# Limits and scaling of the trace formula for nanowire transmission

## 1. The trace formula

Take non-interacting, spin-degenerate electrons in a steady state, described in an orthonormal basis. A finite region with Hamiltonian $H$ is joined by matrices $V_a$ to two semi-infinite leads, $a=L,R$. Each lead has a Hamiltonian $H_a$, is fed by an equilibrium reservoir, and has no direct coupling to the other. Define the retarded self-energies and Green's function

$$\Sigma_a=V_a(E-H_a+i0)^{-1}V_a^\dagger,\qquad G=(E-H-\Sigma_L-\Sigma_R)^{-1}.$$

In terms of the eigenstates $\phi_k$ of the isolated lead $a$, with energies $E_k$, the coupling matrix is

$$\Gamma_a=i(\Sigma_a-\Sigma_a^\dagger)=2\pi\sum_k V_a\phi_k\phi_k^\dagger V_a^\dagger\,\delta(E-E_k).$$

By the Lippmann–Schwinger equation, a left-lead state produces the amplitude $\psi=GV_L\phi_k$ in the region. Probability then flows into the right lead at the rate $-(2/\hbar)\,\mathrm{Im}(\psi^\dagger\Sigma_R\psi)=\psi^\dagger\Gamma_R\psi/\hbar$.

> **Predict.** What results from summing this rate over the left-lead states in an interval $dE$?

The sum rebuilds $\Gamma_L/2\pi$ and gives $\mathrm{Tr}[\Gamma_RG\Gamma_LG^\dagger]\,dE/h$. This trace is the transmission per spin.

With $\Gamma=\Gamma_L+\Gamma_R$, the definition of $G$ implies $G\Gamma G^\dagger=G^\dagger\Gamma G=i(G-G^\dagger)$. Multiply by $\Gamma_L$, take the trace and cancel the term containing $\Gamma_L$ twice. The two directions turn out to transmit equally:

$$\boxed{T(E)=\mathrm{Tr}[\Gamma_LG\Gamma_RG^\dagger]}$$

The net current is therefore proportional to the difference of the reservoir occupations. With $f$ the Fermi function at temperature $\Theta$, the linear conductance is

$$g=g_0\int T(E)\left(-\frac{\partial f}{\partial E}\right)dE,\qquad g_0=\frac{2e^2}{h}.$$

## 2. Two orbitals and their dimensionless groups

Model a tungsten (W) contact by two orbitals in series, with mean energy $\varepsilon_0$, detuning $\Delta\ge0$ and hopping $t>0$:

$$H=\begin{pmatrix}\varepsilon_0+\Delta/2&t\\t&\varepsilon_0-\Delta/2\end{pmatrix},\qquad \Gamma_L=\begin{pmatrix}\gamma&0\\0&0\end{pmatrix},\qquad \Gamma_R=\begin{pmatrix}0&0\\0&\gamma\end{pmatrix}.$$

Assume energy-independent self-energies $\Sigma_a=-i\Gamma_a/2$ with $\gamma>0$. Write $\varepsilon=E-\varepsilon_0$. The eigenvalues of $H$ lie at $\varepsilon=\pm\lambda$, where $\lambda=\sqrt{t^2+\Delta^2/4}$.

> **Predict.** How many independent numbers control $T$?

Each $\Gamma_a$ is an energy and each $G$ an inverse energy, so scaling all energies together leaves $T$ unchanged. The four energies $\varepsilon,t,\Delta,\gamma$ thus reduce to three ratios, and temperature adds a fourth for $g$:

$$x=\frac{2\varepsilon}{\gamma},\qquad \tau=\frac{2t}{\gamma},\qquad d=\frac{\Delta}{\gamma},\qquad \theta=\frac{2k_B\Theta}{\gamma}.$$

Abbreviate $s=2\lambda/\gamma=\sqrt{\tau^2+d^2}$. The trace reduces to $\gamma^2|G_{12}|^2$, with $G_{12}=t/[(\varepsilon+i\gamma/2)^2-\lambda^2]$, so

$$T=\frac{4\tau^2}{(x^2+1-s^2)^2+4s^2}.\tag{1}$$

It follows that $T\le\tau^2/s^2\le1$. Below, a **crossover** means the point where the leading terms of the small and large regimes are equal.

## 3. Hopping and detuning

At $x=0$, equation (1) becomes

$$T_0=\frac{4\tau^2}{(1+d^2+\tau^2)^2}.$$

> **Predict.** Does stronger hopping keep raising $T_0$?

Expanding the denominator at each end gives

$$T_0\simeq\begin{cases}\dfrac{4\tau^2}{(1+d^2)^2}\left[1-\dfrac{2\tau^2}{1+d^2}\right],&\tau^2\ll1+d^2,\\[2ex]\dfrac{4}{\tau^2}\left[1-\dfrac{2(1+d^2)}{\tau^2}\right],&\tau^2\gg1+d^2.\end{cases}$$

Strong hopping lowers $T_0$ as it pushes both levels away from $\varepsilon=0$. The crossover $\tau_*=\sqrt{1+d^2}$ is also the maximum, with $T_0=1/(1+d^2)$. The substitution $\tau\to\tau_*^2/\tau$ leaves $T_0$ unchanged and exchanges the two regimes.

Detuning lowers $T_0$ monotonically:

$$T_0\simeq\begin{cases}\dfrac{4\tau^2}{(1+\tau^2)^2}\left[1-\dfrac{2d^2}{1+\tau^2}\right],&d^2\ll1+\tau^2,\\[2ex]\dfrac{4\tau^2}{d^4}\left[1-\dfrac{2(1+\tau^2)}{d^2}\right],&d^2\gg1+\tau^2.\end{cases}$$

At the crossover $d_*=\sqrt{1+\tau^2}$, one quarter of the zero-detuning transmission remains.

## 4. Energy

> **Predict.** Must two levels give two peaks?

The square in the denominator of (1) can vanish at two distinct energies if $s>1$. There are then two peaks, at $x=\pm\sqrt{s^2-1}$, of height $\tau^2/s^2$. For $s\le1$ there is a single peak at $x=0$. The peaks thus separate when the level splitting $2\lambda$ exceeds $\gamma$.

Writing the denominator as $(1+s^2)^2-2(s^2-1)x^2+x^4$ gives

$$T\simeq\begin{cases}T_0\left[1+\dfrac{2(s^2-1)x^2}{(1+s^2)^2}\right],&x^2\ll1+s^2,\\[2ex]\dfrac{4\tau^2}{x^4}\left[1+\dfrac{2(s^2-1)}{x^2}\right],&x^2\gg1+s^2.\end{cases}$$

The crossover is $|x_*|=\sqrt{1+s^2}$. At $s=1$ both corrections vanish, leaving the flat-topped line $T=\tau^2/(1+x^4/4)$.

## 5. Coupling to the leads

Since $\gamma$ enters every ratio, restore the dimensions. With $A=\varepsilon^2-\lambda^2$ and $B=\varepsilon^2+\lambda^2$,

$$T=\frac{\gamma^2t^2}{A^2+B\gamma^2/2+\gamma^4/16}.$$

> **Predict.** Does very strong coupling make the contact transparent?

For $A\ne0$,

$$T\simeq\begin{cases}\dfrac{\gamma^2t^2}{A^2}\left[1-\dfrac{B\gamma^2}{2A^2}\right],&\gamma^2\ll A^2/B,\\[2ex]\dfrac{16t^2}{\gamma^2}\left[1-\dfrac{8B}{\gamma^2}\right],&\gamma^2\gg B.\end{cases}$$

Strong coupling closes the contact, because $|G_{12}|^2$ falls as $\gamma^{-4}$ while the prefactor grows as $\gamma^2$. The crossover $\gamma_*=2\sqrt{|A|}$ is again the maximum.

On a level, $A=0$ and

$$T=\frac{t^2}{\lambda^2+\gamma^2/16}\simeq\frac{t^2}{\lambda^2}\left[1-\frac{\gamma^2}{16\lambda^2}\right],\qquad\gamma\ll4\lambda.$$

This tends to a nonzero value, so the limits $\gamma\to0$ and $\varepsilon\to\pm\lambda$ do not commute.

> **Predict.** Does strong coupling still close the contact if both orbitals couple to both leads, with $\Gamma_L=\Gamma_R=\gamma\mathbf 1$?

In this parallel arrangement $G$ is diagonal in the eigenbasis of $H$, and the trace is a sum over two channels:

$$T_\parallel=\sum_\pm\frac{\gamma^2}{(\varepsilon\mp\lambda)^2+\gamma^2}.$$

At $\varepsilon=0$ it behaves as $(2\gamma^2/\lambda^2)(1-\gamma^2/\lambda^2)$ for $\gamma\ll\lambda$ and as $2(1-\lambda^2/\gamma^2)$ for $\gamma\gg\lambda$, with a crossover at $\gamma=\lambda$. Strong coupling now opens both channels.

## 6. Temperature

Return to the series contact, hold its parameters fixed, and place the chemical potential at $\varepsilon_0$. Then

$$\frac{g}{g_0}=\int_{-\infty}^{\infty}\frac{T(x)\,dx}{4\theta\cosh^2(x/2\theta)}.\tag{2}$$

> **Predict.** Does gentle heating raise or lower $g$?

The thermal weight is even, with unit area and variance $\pi^2\theta^2/3$. Averaging the small-$x$ expansion gives

$$\frac{g}{g_0}\simeq T_0\left[1+\frac{2\pi^2}{3}\,\frac{s^2-1}{(1+s^2)^2}\,\theta^2\right],\qquad\theta\ll1.$$

Heating raises $g$ for $s>1$, where the chemical potential lies in a dip, and lowers it for $s<1$.

For large $\theta$, the residues at $x=\pm s+i$ supply the moments

$$\int T\,dx=\frac{2\pi\tau^2}{1+s^2},\qquad\int x^2T\,dx=2\pi\tau^2.$$

Write $\cosh^{-2}=1-\tanh^2$. Because $\theta^2\tanh^2(x/2\theta)$ is bounded by $x^2/4$ and tends to it, dominated convergence yields

$$\frac{g}{g_0}\simeq\frac{\pi\tau^2}{2\theta(1+s^2)}\left[1-\frac{1+s^2}{4\theta^2}\right],\qquad\theta^2\gg1+s^2.$$

The leading terms meet at $\theta_*=\pi(1+s^2)/8$.

## 7. Numbers for the model contact

Assume $\gamma$ = 0.8 eV, $t$ = 0.5 eV and $\Delta$ = 0.4 eV, and take $\Theta$ = 300 K. The results belong to this model and are not properties of tungsten. The ratios are $\tau$ = 1.25, $d$ = 0.500, $s$ = 1.35 and $\theta$ = 0.0646.

> **Predict.** Is there one peak or two, and does either hopping expansion apply?

Varying one quantity at a time from this setting, with $\varepsilon=0$, gives these crossovers:

| Quantity | Setting | Crossover |
|---|---|---|
| Hopping $t$ | 0.5 eV | 0.447 eV |
| Detuning $\Delta$ | 0.4 eV | 1.28 eV |
| Energy $\varepsilon$ | 0 | ±0.671 eV |
| Coupling $\gamma$ | 0.8 eV | 1.08 eV |
| Temperature $\Theta$ | 300 K | 5130 K |

Since $s>1$, there are two peaks. They lie at $\varepsilon$ = ±0.361 eV with height 0.862, on either side of $T_0$ = 0.790. The parallel arrangement with the same parameters gives $T_\parallel$ = 1.38 at $\varepsilon=0$.

The hopping and the coupling each lie within a factor $3/2$ of their crossovers. The leading weak- and strong-hopping terms give 4 and 2.56. Both violate $T\le1$, so the full equation (1) is needed here.

The transmission $T_0$ is plotted against the hopping $t$ on logarithmic axes, together with its two leading terms, at fixed $\gamma$ = 0.8 eV and $\Delta$ = 0.4 eV. The full curve rises as $t^2$, falls as $t^{-2}$ and is symmetric about the crossover at 0.447 eV, where it reaches its maximum of 0.800. Each leading term is accurate far out on its own side, but where the two meet they overestimate $T_0$ by a factor of 4.

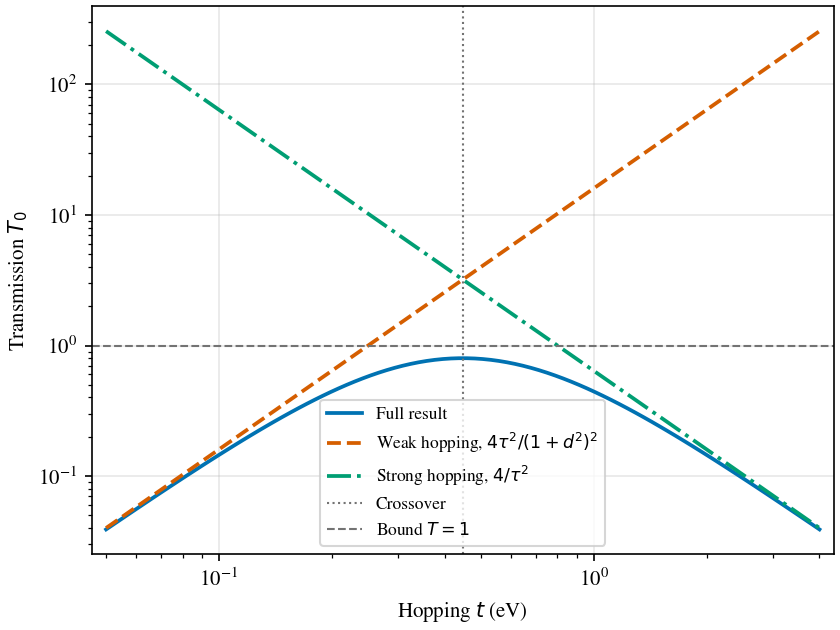

Changing the hopping to an assumed weak value of 0.1 eV or an assumed strong value of 2.0 eV gives two points related by $\tau\to\tau_*^2/\tau$. Both have $T_0$ = 0.145, and the corresponding two-term expansions give 0.144.

At 300 K the contact is in the low-temperature regime. The $\theta^2$ term predicts a rise of 0.282% above $g_0T_0$, and numerical integration of (2) gives 0.275%. The conductance is $g/g_0$ = 0.792, which corresponds to a two-terminal resistance of 1.63 × 10⁴ Ω.